# Line spacing and pitch of TiN lines from a split-cross-bridge resistor

## Problem

An electron-beam pattern in a TiN film contains three sections in series: a four-arm cross, a straight bridge, and a second stretch of the same bridge split lengthwise into two equal parallel lines. The outer edges of the split pair are drawn in line with the edges of the unsplit bridge. I want the electrical linewidths, the space between the two lines and their centre-to-centre pitch. I also want the edge loss and the standard uncertainties of space and pitch.

The readings below are data of the exercise. Each voltage is half the difference between the readings for the two current directions, so a constant offset has cancelled.

| Quantity | Symbol | Value |
|---|---|---|
| Drawn bridge width | $W_d$ | 500 nm |
| Drawn space in the split section | $S_d$ | 100 nm |
| Tap spacing, unsplit bridge | $L_b$ | 40 µm |
| Tap spacing, along one split line | $L_s$ | 20 µm |
| Current through the cross | $I_c$ | 0.1 mA |
| Total current through bridge and split pair | $I$ | 0.02 mA |
| Cross voltage | $V_c$ | 1.104 mV |
| Bridge voltage | $V_b$ | 83.40 mV |
| Voltage along one split line | $V_s$ | 55.60 mV |
| Relative standard uncertainty of each voltage | $r$ | 0.1 % |

The three voltage errors are independent. Currents, tap spacings and drawn dimensions are taken as exact.

**Premises.** The sheet resistance $R_\square$ is the same in all three sections. The cross has fourfold symmetry, and its arms act as point contacts on the boundary of a simply connected film. Between the taps the current runs parallel to the lines, and the taps neither draw current nor disturb the field. The two split lines have equal length and share their end potentials.

## Solution

### Sheet resistance from the cross

I send $I_c$ through two adjacent arms and read $V_c$ across the other two. Van der Pauw's theorem relates the two four-terminal resistances $R_1$ and $R_2$, which differ by a quarter turn of the contacts:

$$e^{-\pi R_1/R_\square}+e^{-\pi R_2/R_\square}=1 .$$

Fourfold symmetry gives $R_1=R_2=V_c/I_c$. Each exponential is then one half, and

$$R_\square=\frac{\pi}{\ln 2}\,\frac{V_c}{I_c}.$$

With the readings:

$R_\square$ = (π/ln 2) × (1.104 mV)/(0.1 mA) = 50.04 Ω per square.

### Electrical widths

In a strip with longitudinal field $E$, the current per unit width is $E/R_\square$. The unsplit bridge of conducting width $W$ therefore carries $I=EW/R_\square$, and its taps read $V_b=EL_b$. Eliminating $E$,

$$W=\frac{R_\square L_b I}{V_b}.$$

In the split section, each of the two equal lines carries $I/2$. For one line of conducting width $W_s$, the same argument gives

$$W_s=\frac{R_\square L_s I}{2V_s}.$$

Since Ω·mA/mV = 1, the tap spacing in µm gives the width in µm:

- $W$ = (50.04 Ω)(40 µm)(0.02 mA)/(83.40 mV) = 0.4800 µm = 480.0 nm
- $W_s$ = (50.04 Ω)(20 µm)(0.02 mA)/(2 × 55.60 mV) = 0.1800 µm = 180.0 nm

The factor 2 matters here. If I assigned the whole current to one line, I would get $2W_s$ in place of $W_s$, and subtracting that from $W$ would give the space instead of the pitch.

### Space and pitch, with edge loss

I put $y=0$ at the middle of the gap, with $y$ running across the lines. Let every conducting edge lie a distance $e$ inside the drawn edge, with $e>0$ for a loss. The drawn width of one split line is $w_d=(W_d-S_d)/2$, and I require $2e<w_d$ so that the lines conduct.

The unsplit bridge conducts from $-W_d/2+e$ to $W_d/2-e$, hence

$$W=W_d-2e .$$

The upper split line conducts from $S_d/2+e$ to $W_d/2-e$, hence

$$W_s=w_d-2e .$$

The lower line is its mirror image. The outer conducting edges of the pair are thus $W$ apart, and this span consists of two lines and one space:

$$W=2W_s+S\quad\Longrightarrow\quad S=W-2W_s .$$

The pitch is one line plus one space:

$$P=W_s+S=W-W_s .$$

Inserting the edge loss shows how differently the two results respond:

$$S=S_d+2e,\qquad P=W_d-w_d=\frac{W_d+S_d}{2}.$$

The loss widens the space by $2e$ and cancels from the pitch. Here $S$ is the distance between conducting edges.

The numbers are

- $S$ = 480.0 nm − 2 × 180.0 nm = **120.0 nm**
- $P$ = 480.0 nm − 180.0 nm = **300.0 nm**

### Edge loss and a consistency check

The drawn line width is $w_d$ = (500 nm − 100 nm)/2 = 200 nm. Each section gives its own estimate of the loss per edge:

- bridge: $e_b=(W_d-W)/2$ = 10.0 nm
- split line: $e_s=(w_d-W_s)/2$ = 10.0 nm

They agree to within one percent. This is the same check as comparing the pitch with its drawn value $P_d=W_d-w_d$ = 300 nm, because subtraction gives

$$P-P_d=2(e_s-e_b).$$

If the loss differed between the unsplit bridge and the split lines, the difference would enter $W-W_s$ with this factor of 2. The cancellation therefore rests on equal loss in both sections.

The pitch stays level while the space grows steadily with the edge loss. Both are plotted against a loss $e$ common to all edges, for the drawn bridge width of 500 nm and the drawn space of 100 nm. The points show $P$ and $S$ from the readings, placed at the bridge estimate $e_b$.

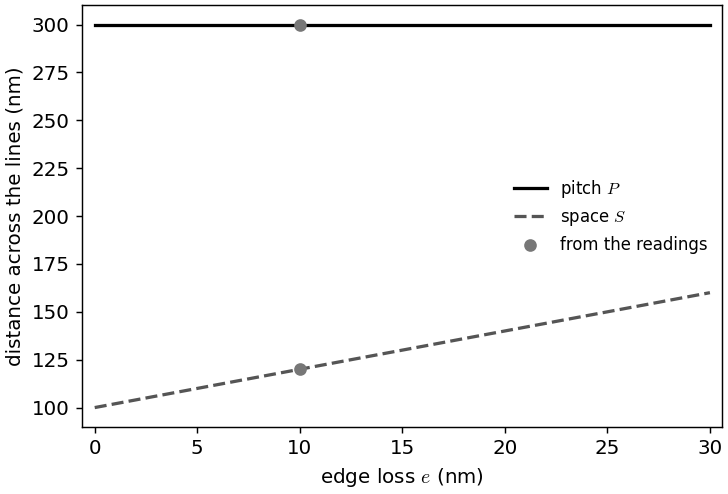

### Uncertainty

Written in terms of the readings, $W\propto V_c/V_b$ and $W_s\propto V_c/V_s$. Small relative changes in the voltages give

$$dP=P\,\frac{dV_c}{V_c}-W\,\frac{dV_b}{V_b}+W_s\,\frac{dV_s}{V_s},$$

$$dS=S\,\frac{dV_c}{V_c}-W\,\frac{dV_b}{V_b}+2W_s\,\frac{dV_s}{V_s}.$$

For independent errors with the same relative standard uncertainty $r$, to first order,

$$u_P=r\sqrt{P^2+W^2+W_s^2},\qquad u_S=r\sqrt{S^2+W^2+4W_s^2}.$$

This gives $u_P$ = 0.59 nm and $u_S$ = 0.61 nm. The measured pitch differs from the drawn pitch by less than $u_P$.

A gain error common to all three voltages behaves differently from independent errors: it cancels in $V_c/V_b$ and $V_c/V_s$, and so leaves both $P$ and $S$ unchanged.

### If the two lines are not quite equal

I also check what happens when the split lines have uniform but different widths $W_1$ and $W_2$, with their outer edges still $W$ apart. Equal lengths and common end potentials give both lines the same field, so $I=E(W_1+W_2)/R_\square$ and $V_s=EL_s$. The split-line formula then returns the mean width:

$$\frac{R_\square L_s I}{2V_s}=\frac{W_1+W_2}{2}.$$

The line centres lie $W_1/2$ and $W_2/2$ inside the outer edges, so their distance is $W-(W_1+W_2)/2$. With $W_s$ read as the mean width, $P=W-W_s$ and $S=W-2W_s$ both still hold.

## Result

| Quantity | Value |
|---|---|
| Electrical bridge width $W$ | 480.0 nm |
| Electrical line width $W_s$ | 180.0 nm |
| Space $S=W-2W_s$ | 120.0 nm, standard uncertainty 0.61 nm |
| Pitch $P=W-W_s$ | 300.0 nm, standard uncertainty 0.59 nm |